# Two-beam thickness fringes and bend contours: notes in the margin

**The result under comment.** A perfect foil of thickness $t$ carries one direct beam and one diffracted beam $\mathbf g$. Their intensities at the exit surface, relative to the incident beam, are

$$I_g=\frac{\sin^2(\pi t s_{\rm eff})}{(\xi_g s_{\rm eff})^2},\qquad I_0=1-I_g,\qquad s_{\rm eff}=\sqrt{s^2+\frac1{\xi_g^2}} .$$

Here $s$ is the excitation error and $\xi_g$ the extinction distance, both defined below. At fixed $s$ the intensities repeat with period $1/s_{\rm eff}$ in $t$. At fixed $t$ and $\xi_g$, a line of constant $s$ is a line of constant intensity.

## Note 1. Beside "a fast electron in a crystal"

Plane waves are written $e^{2\pi i\mathbf k\cdot\mathbf r}$, so that $|\mathbf k|=k=1/\lambda$, and $|\mathbf g|=g=1/d$ for planes of spacing $d$. The axis $z$ is the foil normal. It points into the foil from the entrance surface $z=0$ to the exit surface $z=t$.

An electron accelerated through the voltage $V_a$ has the relativistic factor $\gamma=1+eV_a/(m_ec^2)$. In an electrostatic potential $V(\mathbf r)$ its momentum $p$ obeys

$$p^2c^2=(\gamma m_ec^2+eV)^2-m_e^2c^4 .$$

Spin is left out, and the square is expanded to first order in $V$. This gives $p^2=h^2(k^2+U)$ with

$$k=\frac{m_ec}{h}\sqrt{\gamma^2-1},\qquad U(\mathbf r)=\frac{2\gamma m_e e}{h^2}V(\mathbf r).$$

Replacing $p^2$ by $-\hbar^2\nabla^2$ turns it into the wave equation

$$\nabla^2\psi+4\pi^2\,[k^2+U(\mathbf r)]\,\psi=0 .$$

The factor $\gamma$ in $U$ comes from the cross term $2\gamma m_ec^2\,eV$ of the square. It multiplies the potential even though $k$ already contains the relativistic momentum.

The potential is periodic, $U=\sum_{\mathbf g}U_{\mathbf g}e^{2\pi i\mathbf g\cdot\mathbf r}$. Two premises about it are used throughout:

- $V$ is real. Then $U_{-\mathbf g}=U_{\mathbf g}^*$, and no electrons are lost from the wave field.
- The mean value $U_0$ is set to zero. Then $\mathbf k$ is the same in vacuum and in the foil, and there is no refraction to correct for.

## Note 2. Beside "the excitation error"

The diffracted beam is given a wave vector of the same length as $\mathbf k$. The vector $\mathbf k+\mathbf g$ in general has another length, so a piece along the foil normal is added:

$$\mathbf k'=\mathbf k+\mathbf g+s\hat{\mathbf z},\qquad |\mathbf k'|=|\mathbf k| .$$

Of the two roots for $s$, the one that goes to zero at the Bragg condition is taken. Since $k_z>0$, a point $\mathbf k+\mathbf g$ inside the sphere of radius $k$ needs $s>0$ to reach it. This fixes the sign.

Let $\mathbf g$ lie in the foil plane, so that $g_z=0$ and $k'_z=k_z+s$. Let the incident beam $\mathbf k$ lie in the plane of $\mathbf g$ and the foil normal. The condition of equal lengths becomes

$$s^2+2k_zs+2\mathbf k\cdot\mathbf g+g^2=0 .$$

## Note 3. Beside "substitute the two beams"

The two-beam premise keeps two terms of the wave:

$$\psi=\phi_0(z)\,e^{2\pi i\mathbf k\cdot\mathbf r}+\phi_g(z)\,e^{2\pi i\mathbf k'\cdot\mathbf r}.$$

For the first term the Laplacian gives

$$\nabla^2\!\left(\phi_0e^{2\pi i\mathbf k\cdot\mathbf r}\right)=\left(\phi_0''+4\pi ik_z\phi_0'-4\pi^2k^2\phi_0\right)e^{2\pi i\mathbf k\cdot\mathbf r}.$$

The last part cancels against $4\pi^2k^2\psi$. The same cancellation occurs in the second term because $|\mathbf k'|=k$. This is the gain from including $s$ in the exponent.

The potential transfers amplitude between the beams. Its component $-\mathbf g$ acts on the diffracted wave as

$$U_{-\mathbf g}e^{-2\pi i\mathbf g\cdot\mathbf r}\,\phi_ge^{2\pi i\mathbf k'\cdot\mathbf r}=U_{-\mathbf g}\,\phi_g\,e^{2\pi isz}\,e^{2\pi i\mathbf k\cdot\mathbf r}.$$

The waves $\mathbf k$ and $\mathbf k'$ have different components in the foil plane, since $\mathbf g$ lies in that plane. Their coefficients must therefore vanish separately:

$$\phi_0''+4\pi ik_z\phi_0'+4\pi^2U_{-\mathbf g}e^{2\pi isz}\phi_g=0,$$
$$\phi_g''+4\pi ik'_z\phi_g'+4\pi^2U_{\mathbf g}e^{-2\pi isz}\phi_0=0.$$

Terms that lead to further beams have been dropped under the two-beam premise.

## Note 4. Beside "the Howie–Whelan equations"

Three steps lead from the second-order pair to the first-order pair.

**The second derivatives go.** The premise is that the amplitudes change little over one wavelength, so that $|\phi''|\ll4\pi k_z|\phi'|$. Note 8 returns to this step with the second derivatives kept.

**One normal component serves both beams.** With $|s|\ll k_z$, $k'_z=k_z+s$ is replaced by $k_z$. Over the small range of tilts considered, $k_z$ is held at its Bragg value $k\cos\theta_B$, where $\sin\theta_B=g/(2k)$.

**The phase of the potential goes.** Write $U_{\mathbf g}=|U_{\mathbf g}|e^{i\chi}$ and replace $\phi_g$ by $\phi_ge^{i\chi}$. The factors $e^{\pm i\chi}$ cancel in both equations, and $|\phi_g|^2$ is unchanged. The choice of origin in the unit cell therefore does not enter the intensities.

Dividing by $4\pi ik_z$ and using $-1/i=i$ gives

$$\frac{d\phi_0}{dz}=\frac{i\pi}{\xi_g}e^{2\pi isz}\phi_g,\qquad
\frac{d\phi_g}{dz}=\frac{i\pi}{\xi_g}e^{-2\pi isz}\phi_0,\qquad
\xi_g=\frac{k\cos\theta_B}{|U_{\mathbf g}|}.$$

## Note 5. Beside "the solution is readily found"

The explicit $z$ in the coefficients is removed by sharing the phase equally between the beams:

$$\phi_0=A\,e^{i\pi sz},\qquad \phi_g=B\,e^{-i\pi sz}.$$

The derivative of the first exponential adds $i\pi sA$ to $A'$, and that of the second adds $-i\pi sB$ to $B'$. After the common exponentials are cancelled,

$$\frac{d}{dz}\begin{pmatrix}A\\B\end{pmatrix}=i\pi M\begin{pmatrix}A\\B\end{pmatrix},\qquad
M=\begin{pmatrix}-s&1/\xi_g\\1/\xi_g&s\end{pmatrix}.$$

The square of this matrix is a multiple of the unit matrix. Its off-diagonal elements cancel, and both diagonal elements equal $s^2+1/\xi_g^2$. Hence $M^2=s_{\rm eff}^2\,\mathbb 1$.

In the power series of $e^{i\pi Mz}$ the even powers then sum to a cosine, and the odd powers to a sine times $M$:

$$e^{i\pi Mz}=\cos(\pi s_{\rm eff}z)\,\mathbb 1+\frac{iM}{s_{\rm eff}}\sin(\pi s_{\rm eff}z).$$

At the entrance surface the incident beam has unit amplitude and no diffracted beam exists yet, so $A(0)=1$ and $B(0)=0$. The first column of the exponential is the solution:

$$A(t)=\cos(\pi s_{\rm eff}t)-\frac{is}{s_{\rm eff}}\sin(\pi s_{\rm eff}t),\qquad
B(t)=\frac{i}{\xi_gs_{\rm eff}}\sin(\pi s_{\rm eff}t).$$

The phase factors have modulus one, so $I_g=|B(t)|^2$, which is the stated formula.

## Note 6. Beside "$I_0=1-I_g$"

The relation can be read from the solution. From the definition of $s_{\rm eff}$,

$$\frac{s^2}{s_{\rm eff}^2}=1-\frac1{(\xi_gs_{\rm eff})^2}.$$

Therefore

$$I_0=\cos^2(\pi s_{\rm eff}t)+\frac{s^2}{s_{\rm eff}^2}\sin^2(\pi s_{\rm eff}t)=1-I_g .$$

It also follows without solving anything. The matrix $M$ is real and symmetric, so $e^{i\pi Mz}$ is unitary and keeps $|A|^2+|B|^2$ at its initial value 1. The premise behind this is the real potential. Bright-field and dark-field images of the same area are complementary under that premise.

## Note 7. Beside "thickness fringes"

Let the thickness vary slowly across the foil while $s$ stays fixed. The column premise is used: each column along $z$ scatters as part of a flat, perfect foil with the local values of $t$ and $s$.

The function $\sin^2u$ has period $\pi$, not $2\pi$. The depth period is therefore

$$\Delta t=\frac1{s_{\rm eff}}=\frac{\xi_g}{\sqrt{1+w^2}},\qquad w=\xi_gs .$$

At the Bragg condition it equals $\xi_g$, and any tilt away from that condition shortens it. The diffracted beam vanishes at $t=n/s_{\rm eff}$ and peaks midway between these depths, with $n=0,1,2,\dots$ The edge of a wedge, where $t=0$, is therefore bright in bright field.

The amplitude of the fringes also depends on $s$. The largest $I_g$ is $1/(1+w^2)$, and the smallest $I_0$ is $w^2/(1+w^2)$. Dark fringes in bright field reach zero if $s=0$ and stay above zero otherwise. Averaged over one depth period, the diffracted intensity is

$$\langle I_g\rangle=\frac1{2(1+w^2)} .$$

If the thickness grows at the constant rate $dt/dx=\beta$ along the foil, neighbouring fringes lie $\Delta x=1/(\beta s_{\rm eff})$ apart.

For fixed $s\ne0$ and $\xi_g\to\infty$, the product $\xi_g^2I_g$ tends to $\sin^2(\pi ts)/s^2$. This is the single-scattering form, with period $1/|s|$. The term $1/\xi_g^2$ inside the root thus carries the repeated exchange between the beams, and it keeps the period finite at $s=0$.

## Note 8. Beside "neglecting second derivatives"

The same period follows from the second-order pair of Note 3. Let the potential phase be removed as before, and try

$$\phi_0=a\,e^{2\pi i(\kappa-k_z)z},\qquad \phi_g=b\,e^{2\pi i(\kappa-k'_z)z}.$$

Both beams now have the total normal wave number $\kappa$. The derivative terms combine into $4\pi^2(k_z^2-\kappa^2)$ and $4\pi^2(k_z'^2-\kappa^2)$, which leaves

$$\begin{pmatrix}k_z^2&|U_{\mathbf g}|\\|U_{\mathbf g}|&k_z'^2\end{pmatrix}\begin{pmatrix}a\\b\end{pmatrix}=\kappa^2\begin{pmatrix}a\\b\end{pmatrix}.$$

For forward waves, $\kappa$ is the positive root of each eigenvalue. The difference of the eigenvalues gives

$$\kappa_+-\kappa_-=\frac{\sqrt{(k_z'^2-k_z^2)^2+4|U_{\mathbf g}|^2}}{\kappa_++\kappa_-}.$$

To leading order in $s/k_z$ and $|U_{\mathbf g}|/k_z^2$, the denominator is $2k_z$ and $k_z'^2-k_z^2$ is $2k_zs$. The right side then becomes $s_{\rm eff}$. Two waves whose normal wave numbers differ by $s_{\rm eff}$ come back into step after the depth $1/s_{\rm eff}$, so the fringes are their beats.

## Note 9. Beside "bending the foil changes $s$"

Let $\theta$ be the angle between the beam and the reflecting planes, counted so that $\mathbf k\cdot\mathbf g=-kg\sin\theta$. Since $\mathbf k$ lies in the plane of $\mathbf g$ and the foil normal, $k_z=k\cos\theta$, and the length condition of Note 2 reads

$$s^2+2ks\cos\theta-2kg\sin\theta+g^2=0 .$$

At $s=0$ this is Bragg's law, $\sin\theta_B=g/(2k)$. Differentiating with respect to $\theta$ and then setting $s=0$ leaves $2k\cos\theta_B\,(ds/d\theta)=2kg\cos\theta_B$. Hence, for a small rotation $\delta=\theta-\theta_B$,

$$s=g\,\delta .$$

A rotation that increases the angle beyond $\theta_B$ makes $s$ positive.

Now let the foil be bent into a cylinder of radius $R$ whose axis is perpendicular to both $\mathbf g$ and the foil normal. Along the arc $x$, measured from the line where the Bragg condition holds, $\delta=x/R$ and $s=gx/R$. Lines of constant $s$ run parallel to the cylinder axis. The reflection $-\mathbf g$ meets its Bragg condition at $\theta=-\theta_B$, so the centres of the two contours lie $2R\theta_B$ apart.

## Note 10. Beside "contours follow loci of constant $s$"

This statement needs constant thickness. Then $I_g$ depends on position through $s^2$ alone, and the contour is symmetric about $s=0$. Zeros of $I_g$ require $ts_{\rm eff}=n$, hence

$$s_n=\pm\sqrt{\frac{n^2}{t^2}-\frac1{\xi_g^2}},\qquad n\ge\frac t{\xi_g},\quad n\ge1 .$$

If $t$ varies too, the same equation describes a zero line in the plane of $t$ and $s$. At fixed $s$ the equation gives the thickness at which a fringe of zero $I_g$ lies, and at fixed $t$ the values of $s$ at which the zeros of a bend contour lie.

The centre of the contour needs its own test. With $u_0=\pi t/\xi_g$, expansion to second order in $s$ gives

$$I_g=\sin^2u_0+\xi_g^2s^2\,\sin u_0\,(u_0\cos u_0-\sin u_0)+\dots$$

A negative coefficient of $s^2$ makes the centre a local maximum of $I_g$, and a positive one makes it a local minimum. At $t=\xi_g$ the centre has $I_g=0$. The line $s=0$ is thus dark or bright in bright field according to the thickness.

## Note 11. Beside "for example": a 111 reflection at 100 kV

The example is a model fcc metal foil standing in for an aluminium foil. Its lattice parameter is assumed to be $a=$ 0.40 nm, and the Fourier coefficient of its potential for 111 is assumed to be $|V_{\mathbf g}|=$ 6.0 V. The results belong to this model.

**Beam and reflection.** The relativistic factor is 1.196 and the wavelength $1/k$ is 3.70 pm. For a cubic lattice $g=\sqrt3/a$, which is 4.33 nm$^{-1}$. The Bragg angle is 8.01 mrad. With $|U_{\mathbf g}|=2\gamma m_ee|V_{\mathbf g}|/h^2$ the extinction distance is

$\xi_g=$ 56.6 nm.

**Thickness fringes.** Let a wedge-shaped part be tilted by $\delta=$ 0.003 rad beyond the Bragg angle. Then:

- $s=g\delta=$ 0.0130 nm$^{-1}$ and $w=$ 0.736;
- $s_{\rm eff}=$ 0.0219 nm$^{-1}$;
- the depth period is 45.6 nm, against 56.6 nm at $s=0$;
- for a thickness slope $\beta=$ 0.2 the fringes lie 228 nm apart along the foil;
- the peak of $I_g$ is 0.649.

Where this wedge is 100 nm thick, $I_g=$ 0.209 and $I_0=$ 0.791. The eigenvalue problem of Note 8, solved with these values, gives a $\kappa_+-\kappa_-$ that differs from $s_{\rm eff}$ by the fraction 1.6 × 10⁻⁵.

**Bend contour.** Let another part have the uniform thickness 100 nm and the bending radius $R=$ 100 µm. At its centre line $I_g=\sin^2u_0=$ 0.451. The coefficient of $s^2$ is negative here, so this line is a local maximum of $I_g$ and a local minimum of $I_0$. The lowest permitted order is $n=$ 2, and the first zeros of $I_g$ lie at

$x=\pm Rs_n/g=\pm$ 217 nm,

with the positive root for $s_n$. The centres of the 111 contour and its opposite lie $2R\theta_B=$ 1600 nm apart.

The centre line of the bend contour is only a local maximum of $I_g$: beyond the first zero on either side, the diffracted intensity rises to a higher peak. The curve shows $I_g$ against the position $x$ along the arc, with $t=$ 100 nm, $R=$ 100 µm and $\xi_g=$ 56.6 nm held fixed.

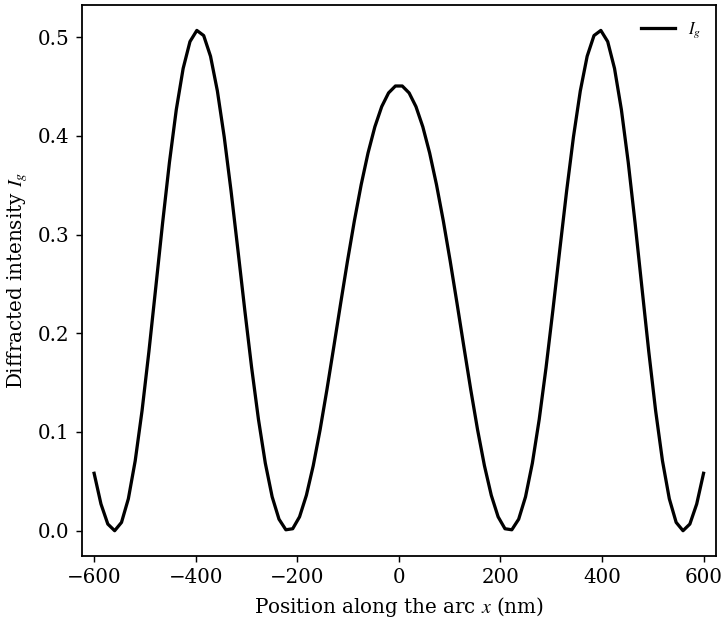

